Plateau and saturation of an unbalanced synthetic antiferromagnet

1. Premises and conventions

A synthetic antiferromagnet consists of two ferromagnetic layers coupled through a spacer so that antiparallel alignment is favoured. It is unbalanced when the two layers carry different moments. The quantity sought is the equilibrium net moment as a function of the applied field. Units are SI.

P1. The layers i = 1, 2 are parallel to the xy plane and laterally infinite. Layer i has thickness tᵢ. The spacer carries no moment.

P2. Each layer is uniformly magnetised, with a magnetisation of fixed size Mᵢ along a unit vector nᵢ. Its moment per area is mᵢ = Mᵢtᵢ, with unit A m²/m² = A. The labels are chosen so that m₁ > m₂ > 0.

P3. The coupling is bilinear. Its energy per area is J n₁·n₂ = J cos θ, with θ the angle between the moments. In this sign convention J > 0 is antiferromagnetic, and the parallel state costs 2J per area more than the antiparallel state.

P4. The layers are isotropic: they have no crystalline or interface anisotropy and no exchange bias. The magnetostatic energy of the film shape is kept.

P5. The applied field is uniform and lies in the film plane, along the unit vector e of the x axis. Its value is H, with H > 0 unless stated otherwise.

P6. The equilibrium state is the state of lowest energy. Thermal fluctuations are left out, and Mᵢ and J do not depend on the field.

For in-plane states, θ₁ and θ₂ are the signed angles of n₁ and n₂ from the +x axis, and θ = θ₁ − θ₂. Abbreviations:

m₊ = m₁ + m₂,  m₋ = m₁ − m₂,

h₁ = J/(μ₀m₁),  h₂ = J/(μ₀m₂),  χ = μ₀m₁m₂/J.  (1)

The field hᵢ measures the coupling as felt by layer i. Since m₁ > m₂, h₂ > h₁. The constant χ is a moment per area divided by a field, so it is a length. From (1),

χh₂ = m₁,  χh₁ = m₂.  (2)

2. The energy

A moment per area mᵢnᵢ in the applied field has the Zeeman energy −μ₀Hmᵢ e·nᵢ per area. Adding the coupling of P3 gives

E₀ = J n₁·n₂ − μ₀H e·(m₁n₁ + m₂n₂).  (3)

By magnetostatics, an infinite, uniformly magnetised slab produces no field outside itself. The layers therefore have no dipolar interaction with each other. Inside slab i the demagnetising field points along z and equals −Mᵢnᵢ,z. The resulting self-energy per area is

D = (μ₀/2)(M₁m₁ n₁,z² + M₂m₂ n₂,z²).  (4)

The total energy per area is E = E₀ + D. Here D ≥ 0, and D = 0 when both moments lie in the plane. Hence E is nowhere below the minimum of E₀, and any in-plane state that minimises E₀ also minimises E.

Plan: minimise E₀ over all directions of n₁ and n₂, then show that the minimum is reached by an in-plane state.

3. Reduction to the net moment

Define the net moment per area as the vector

w = m₁n₁ + m₂n₂,

with length m = |w| and angle ψ to the field. Squaring gives

m² = m₁² + m₂² + 2m₁m₂ cos θ.  (5)

As cos θ runs from −1 to 1, m rises continuously from m₋ to m₊. The allowed lengths are therefore

m₋ ≤ m ≤ m₊.  (6)

The lower bound is the antiparallel state and the upper bound is the parallel state. Because m₋ > 0, the vector w cannot vanish and ψ is defined in every state.

A rigid rotation of the pair n₁, n₂ keeps θ, and so m, fixed while it turns w into any direction. Thus m and ψ can be varied independently.

Solve (5) for cos θ and insert it in (3):

E₀ = J(m² − m₁² − m₂²)/(2m₁m₂) − μ₀Hm cos ψ.

By (1), J/(m₁m₂) = μ₀/χ. With the constant C = J(m₁² + m₂²)/(2m₁m₂),

E₀ = μ₀m²/(2χ) − μ₀Hm cos ψ − C.  (7)

The bilinear coupling has become a term quadratic in the net moment. The four angles that fix n₁ and n₂ enter through the two variables m and ψ.

4. The minimum

Step 1, direction. For H > 0 and m > 0, the term −μ₀Hm cos ψ is lowest at ψ = 0. The net moment points along the field, and its component along the field equals m.

Step 2, length. Put ψ = 0 in (7) and complete the square:

E₀ = (μ₀/(2χ))(m − χH)² − μ₀χH²/2 − C.  (8)

The last two terms do not contain m. The first is a parabola with positive curvature and its vertex at m = χH. On the interval (6) it is lowest at the allowed value nearest to χH. There are three cases.

(a) χH ≤ m₋. The vertex lies at or below the interval, and the minimum is at m = m₋.

(b) m₋ < χH < m₊. The vertex lies inside the interval, and the minimum is at m = χH.

(c) χH ≥ m₊. The vertex lies at or above the interval, and the minimum is at m = m₊.

Step 3, the boundaries. Case (a) ends at H_p = m₋/χ and case (c) begins at H_s = m₊/χ. Inserting χ from (1):

H_p = J(m₁ − m₂)/(μ₀m₁m₂) = (J/μ₀)(1/m₂ − 1/m₁) = h₂ − h₁,  (9)

H_s = J(m₁ + m₂)/(μ₀m₁m₂) = (J/μ₀)(1/m₁ + 1/m₂) = h₂ + h₁.  (10)

Step 4, the film plane. The vectors m₁n₁, m₂n₂ and w form a triangle, flattened to a line in cases (a) and (c), with the side w along x. Rotating the triangle about x leaves E₀ unchanged. It can therefore be laid in the xy plane, where D = 0. By section 2 this state minimises the total energy E.

Result, under P1 to P6:

m = m₁ − m₂  for 0 < H ≤ H_p (antiparallel plateau),

m = χH = μ₀m₁m₂H/J  for H_p ≤ H ≤ H_s (canted state),

m = m₁ + m₂  for H ≥ H_s (saturation).  (11)

The curve is continuous at both boundaries. Its slope dm/dH is 0, χ and 0 in the three ranges. The middle segment is a straight line whose extension passes through the origin, so the net moment there is proportional to the field.

Negative fields follow by symmetry. Reversing H and turning both moments by π about z leaves E unchanged, so the equilibrium component w_x is odd in H. At H = 0 the minimum is the antiparallel pair with any in-plane orientation. As H passes through zero, w_x jumps from −m₋ to +m₋.

5. Directions of the two layers

On the plateau, w = m₋e requires n₁ = e and n₂ = −e: the larger moment lies along the field and the smaller one against it. In saturation n₁ = n₂ = e.

In the canted state, square the relations m₂n₂ = w − m₁n₁ and m₁n₁ = w − m₂n₂, with w = me:

m₂² = m² + m₁² − 2mm₁ cos θ₁,

m₁² = m² + m₂² − 2mm₂ cos θ₂.

Now use m = χH and m₁² − m₂² = m₋m₊ = χ²H_pH_s. By (2), (9) and (10), also 2m₁ = χ(H_s + H_p) and 2m₂ = χ(H_s − H_p). The factors χ cancel:

cos θ₁ = (H² + H_pH_s)/[H(H_s + H_p)],  (12)

cos θ₂ = (H² − H_pH_s)/[H(H_s − H_p)].  (13)

The same substitutions in (5) give the angle between the layers:

cos θ = (2H² − H_p² − H_s²)/(H_s² − H_p²).  (14)

At H = H_p these three cosines are 1, −1 and −1. At H = H_s all three are 1. The canted state thus joins both collinear states continuously.

The transverse component of w vanishes:

m₁ sin θ₁ + m₂ sin θ₂ = 0.  (15)

The two moments therefore lie on opposite sides of the field. There are two in-plane solutions of equal energy, mirror images in the x axis. Convention from here on: θ₁ ≥ 0 and −π ≤ θ₂ ≤ 0.

Differentiate (13) and (12):

d(cos θ₂)/dH = (1 + H_pH_s/H²)/(H_s − H_p),

d(cos θ₁)/dH = (1 − H_pH_s/H²)/(H_s + H_p).

The first derivative is positive, so layer 2 turns monotonically from θ₂ = −π to θ₂ = 0. The second changes from negative to positive at

H* = √(H_pH_s).  (16)

Layer 1 therefore tilts away from the field, reaches its largest angle at H*, and then returns. At H* equation (13) gives cos θ₂ = 0, so layer 2 is perpendicular to the field. Equation (15) then gives

sin θ₁,max = m₂/m₁.  (17)

The largest tilt depends on the ratio of the moments and is independent of J.

6. All stationary in-plane states

Section 4 found the global minimum. To decide whether metastable in-plane states exist, list all stationary points of the in-plane energy

E = J cos(θ₁ − θ₂) − μ₀H(m₁ cos θ₁ + m₂ cos θ₂).  (18)

The conditions of zero torque are

∂E/∂θ₁ = −J sin θ + μ₀Hm₁ sin θ₁ = 0,

∂E/∂θ₂ = J sin θ + μ₀Hm₂ sin θ₂ = 0.  (19)

Their sum is μ₀Hw_y = 0. For H > 0 every stationary state therefore has w_y = 0, which is (15).

Case sin θ = 0. Equations (19) force sin θ₁ = sin θ₂ = 0. This gives four collinear states, written ↑↓, ↑↑, ↓↑ and ↓↓. The first arrow is layer 1, and ↑ means along the field. All four are stationary at every H.

Case sin θ ≠ 0. The first of (19) then requires sin θ₁ ≠ 0. Writing out the components of w gives the identity

w_x sin θ₁ − w_y cos θ₁ = m₂ sin θ.

With w_y = 0 this reads sin θ = (w_x/m₂) sin θ₁. Insert it in the first of (19) and divide by sin θ₁:

Jw_x/m₂ = μ₀Hm₁,  that is,  w_x = χH.

This is the canted state of (11). A noncollinear pair has m₋ < m < m₊, so this state exists for H_p < H < H_s and at no other positive field.

The torque balance can also be written with effective fields, defined as −(1/(μ₀mᵢ)) ∂E₀/∂nᵢ. From (3) they are He − h₁n₂ on layer 1 and He − h₂n₁ on layer 2. In the canted state He = w/χ = h₂n₁ + h₁n₂ by (2), so

He − h₁n₂ = h₂n₁,  He − h₂n₁ = h₁n₂.  (20)

Each layer is parallel to its effective field, and the size of that field stays constant throughout the canted range.

7. Stability

Let A be the symmetric matrix of second derivatives of (18) with respect to θ₁ and θ₂:

A₁₁ = μ₀Hm₁ cos θ₁ − J cos θ,

A₂₂ = μ₀Hm₂ cos θ₂ − J cos θ,

A₁₂ = J cos θ.

In the determinant A₁₁A₂₂ − A₁₂² the terms J² cos²θ cancel. With J = μ₀m₁m₂/χ the remainder is

det A = μ₀²m₁m₂H [H cos θ₁ cos θ₂ − (w_x/χ) cos θ].  (21)

By the second-derivative test, a stationary point is a local minimum if det A > 0 and A₁₁ > 0. It is a maximum if det A > 0 and A₁₁ < 0, and a saddle if det A < 0.

State ↑↓. Here w_x = m₋, so det A = μ₀²m₁m₂H(H_p − H), and A₁₁ = μ₀Hm₁ + J > 0. It is a minimum for H < H_p and a saddle for H > H_p.

State ↑↑. Here w_x = m₊, so det A = μ₀²m₁m₂H(H − H_s), and A₁₁ = μ₀m₁(H − h₁). It is a saddle for H < H_s. For H > H_s it is a minimum, because H_s > h₁.

State ↓↑. Here w_x = −m₋, so det A = −μ₀²m₁m₂H(H + H_p) < 0. It is a saddle at every positive field.

State ↓↓. Here w_x = −m₊, so det A = μ₀²m₁m₂H(H + H_s) > 0, and A₁₁ = −μ₀Hm₁ − J < 0. It is a maximum.

Canted state. Projecting the two equations (20) on n₁ and n₂ respectively gives H cos θ₁ − h₁ cos θ = h₂ and H cos θ₂ − h₂ cos θ = h₁. Hence

A₁₁ = Jm₁/m₂,  A₂₂ = Jm₂/m₁,  det A = J² sin²θ > 0.  (22)

It is a minimum throughout its range of existence.

Consequence: at each H > 0 the in-plane energy has a single local minimum, apart from the mirror image of the canted state, and it is the global minimum of section 4. The mirror images have the same net moment. A field sweep that follows in-plane local minima therefore traces (11) in both directions, without hysteresis.

At the two boundary fields, (22) holds by continuity with cos θ = −1 and cos θ = 1, and A has a zero eigenvalue. Its eigenvector gives the way the canting begins:

at H_p, (δθ₁, δθ₂) ∝ (m₂, m₁);  at H_s, (δθ₁, δθ₂) ∝ (m₂, −m₁).

In both cases layer 2 turns m₁/m₂ times as far as layer 1, and the transverse moments cancel.

8. Equilibrium energy and area rule

Insert (11) in (8), or use (18) for the collinear states:

E_min = −J − μ₀Hm₋  for 0 < H ≤ H_p,

E_min = −C − μ₀χH²/2  for H_p ≤ H ≤ H_s,

E_min = J − μ₀Hm₊  for H ≥ H_s.  (23)

In each range dE_min/dH = −μ₀m. The energy and its first derivative are continuous at H_p and H_s. The second derivative jumps by −μ₀χ at H_p and by +μ₀χ at H_s.

Consider the area between the saturation level m₊ and the curve m(H), for H from 0 to H_s. It consists of a rectangle of height m₊ − m₋ = 2m₂ and width H_p, and a triangle of the same height and width H_s − H_p. Therefore

μ₀ ∫ (m₊ − m) dH = μ₀[2m₂H_p + m₂(H_s − H_p)] = μ₀m₂(H_s + H_p) = 2J.  (24)

The last step uses H_s + H_p = 2h₂. The area equals the coupling energy needed to go from antiparallel to parallel, as stated in P3.

The relations can be inverted. The sum and difference of (9) and (10) give h₂ = (H_s + H_p)/2 and h₁ = (H_s − H_p)/2. Since m₂/m₁ = h₁/h₂ and m₊ = (J/μ₀)(1/h₁ + 1/h₂),

m₂/m₁ = (H_s − H_p)/(H_s + H_p),

J = μ₀m₊(H_s² − H_p²)/(4H_s).  (25)

The two boundary fields and the saturation moment thus determine m₁, m₂ and J. The plateau height is then fixed as well, because (9) and (10) imply

m₋/m₊ = H_p/H_s.  (26)

9. Limits and consequences

Balanced pair. Let m₁ and m₂ tend to a common value m₀. Then H_p → 0 and H_s → 2J/(μ₀m₀). The plateau disappears, and the straight segment extends from zero field to saturation.

Large m₁. Let m₁ → ∞ at fixed m₂ and J. Then h₁ → 0, both boundary fields tend to h₂, and the largest tilt (17) tends to zero. Layer 2 reverses in a single step at H = h₂. For finite m₁ this step is spread over a canted range centred on h₂, of width 2h₁.

Reference layer. Suppose the pair must stay antiparallel up to a field H₀. By (9) the condition is

J ≥ μ₀H₀m₁m₂/(m₁ − m₂).

At fixed J and m₂, the plateau width H_p = h₂(1 − m₂/m₁) grows with m₁ and stays below h₂. Within P1 to P6, reducing the net moment m₋ at fixed J and m₂ therefore narrows the plateau.

10. Numerical illustration: Fe(4 nm)/Cr/Fe(2 nm)

Take a model of this stack that obeys P1 to P6, with Fe thicknesses t₁ = 4 nm and t₂ = 2 nm. The spin moment of bcc Fe is μ_Fe = 2.13 μ_B per atom (compiled value, Ekholm 2018). The model assigns this moment to every atom of both layers and includes no orbital moment.

Two parameters are assumed: an atomic density N = 8.5 × 10²⁸ m⁻³ in the Fe layers, and a bilinear coupling J = 1 mJ/m². The Cr spacer enters through J and carries no moment in the model. The numbers below rest on these assumptions and are the model's.

Magnetisation and moments per area:

M₁ = M₂ = Nμ_Fe = 1.68 × 10⁶ A/m,

m₁ = 6.72 mA,  m₂ = 3.36 mA.

The plateau lies at m₋ = 3.36 mA and saturation at m₊ = 10.07 mA. From (1), μ₀h₁ = 0.149 T and μ₀h₂ = 0.298 T, and the slope of the canted segment is χ = 28.3 nm.

Boundary fields, from (9) and (10):

μ₀H_p = 0.149 T  (H_p = 118 kA/m),

μ₀H_s = 0.447 T  (H_s = 355 kA/m).

States at five fields, from (11), (12) and (13):

μ₀H = 0.1 T: plateau, m = 3.36 mA, layer 1 along the field and layer 2 against it.

μ₀H = 0.2 T: canted, m = 4.51 mA, θ₁ = 26.6°, θ₂ = −116.4°.

μ₀H = 0.3 T: canted, m = 6.77 mA, θ₁ = 28.8°, θ₂ = −74.8°.

μ₀H = 0.4 T: canted, m = 9.02 mA, θ₁ = 18.0°, θ₂ = −38.3°.

μ₀H = 0.5 T: saturated, m = 10.07 mA, both layers along the field.

By (16) and (17), the thicker layer reaches its largest tilt, 30.0°, at μ₀H* = 0.258 T, where the thinner layer is perpendicular to the field. The area (24) is μ₀m₂(H_s + H_p) = 2 mJ/m², equal to 2J.

Both boundary fields scale as J/N. Their ratio depends on neither assumed parameter: with equal magnetisations and t₁ = 2t₂, equation (26) gives m₋/m₊ = H_p/H_s = 1/3. The plateau lies at one third of the saturation moment and ends at one third of the saturation field.

How does the imbalance shape the curve m(H)? The figure shows (11) for the stack with t₁ = 4 nm and t₂ = 2 nm, whose boundary fields are marked, and for a balanced and a more unbalanced pair with the same total thickness, the same N and the same J = 1 mJ/m². The balanced pair has no plateau; with growing imbalance the plateau becomes higher and wider and saturation moves to a higher field, while the area between each curve and the saturation level stays at 2J, as (24) requires.

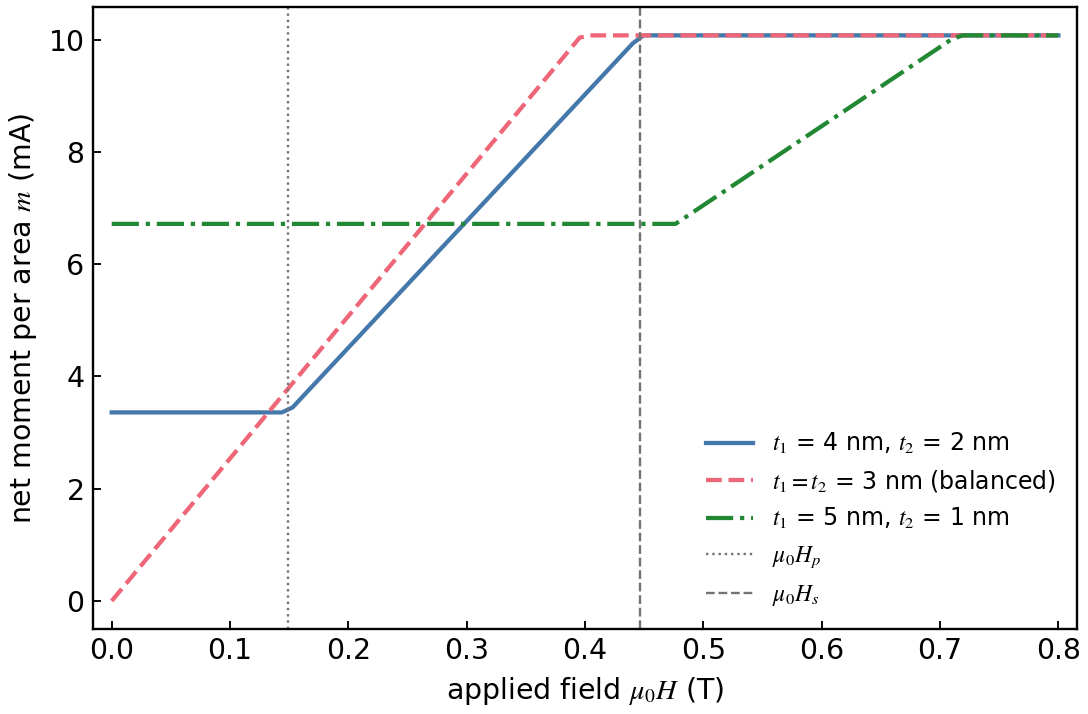

